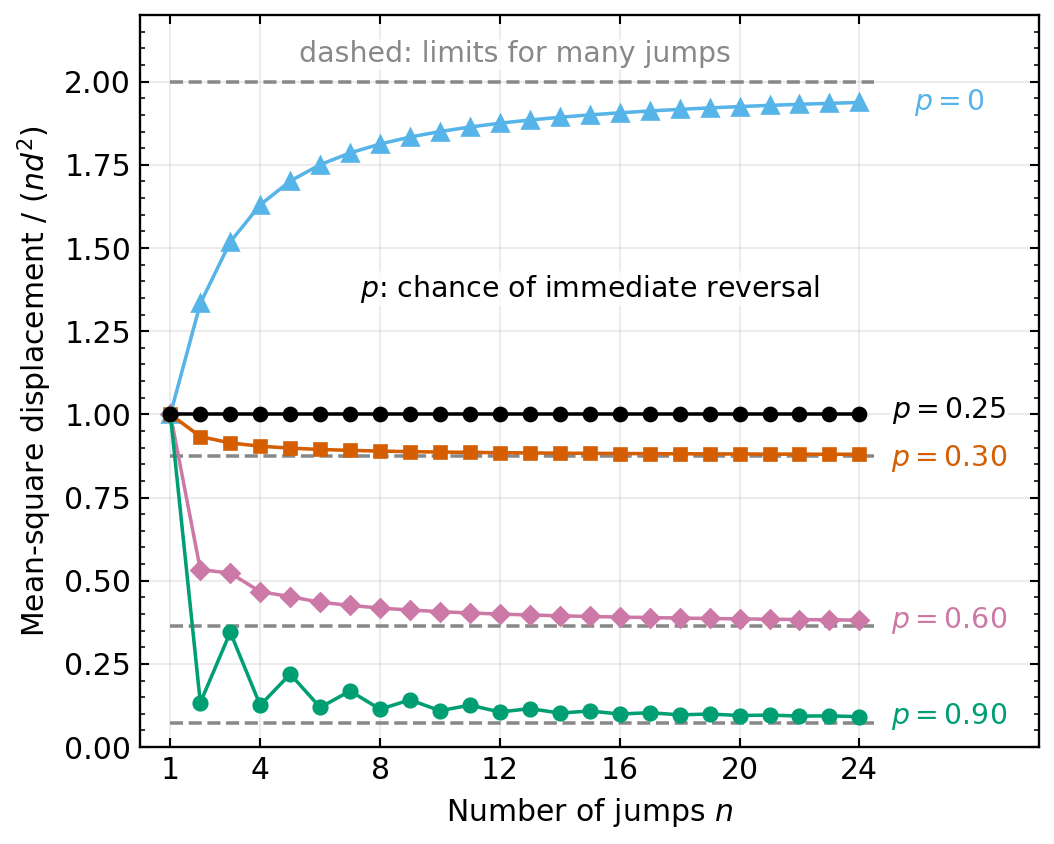

**Exercise.** A vacancy on the diamond lattice makes jumps of length $d$ at a fixed total rate. It remembers only its last jump, reversing it with probability $p$; the other three jumps are equally likely. The many-jump limit of the plotted ratio multiplies the memoryless diffusion coefficient. You estimate this limit from the exact average at $n=24$. For which plotted $p$ is the relative error above 10%, and roughly how many jumps would reduce it to 10%? Is neglecting memory there a larger error?

**Solution.** Divide each final gap by the height of its dashed line. The widest gap, at $p=0$, is only about 3% of its limit. For $p=0.60$ the error is about 5%, for $p=0.30$ below 1%, and for $p=0.25$ zero. Only $p=0.90$ exceeds 10%:

$$\frac{0.09-0.07}{0.07}\approx 0.29 .$$

The green zigzag has almost died out by $n=24$, so the early correlations now leave a nearly constant excess in the total mean-square displacement. Per jump, that excess falls as $1/n$:

$$n\approx 24\times\frac{0.29}{0.10}\approx 70 .$$

Neglecting memory replaces the limit by 1, an overestimate by a factor of $1/0.07\approx14$. Against that, the 29% truncation error is minor.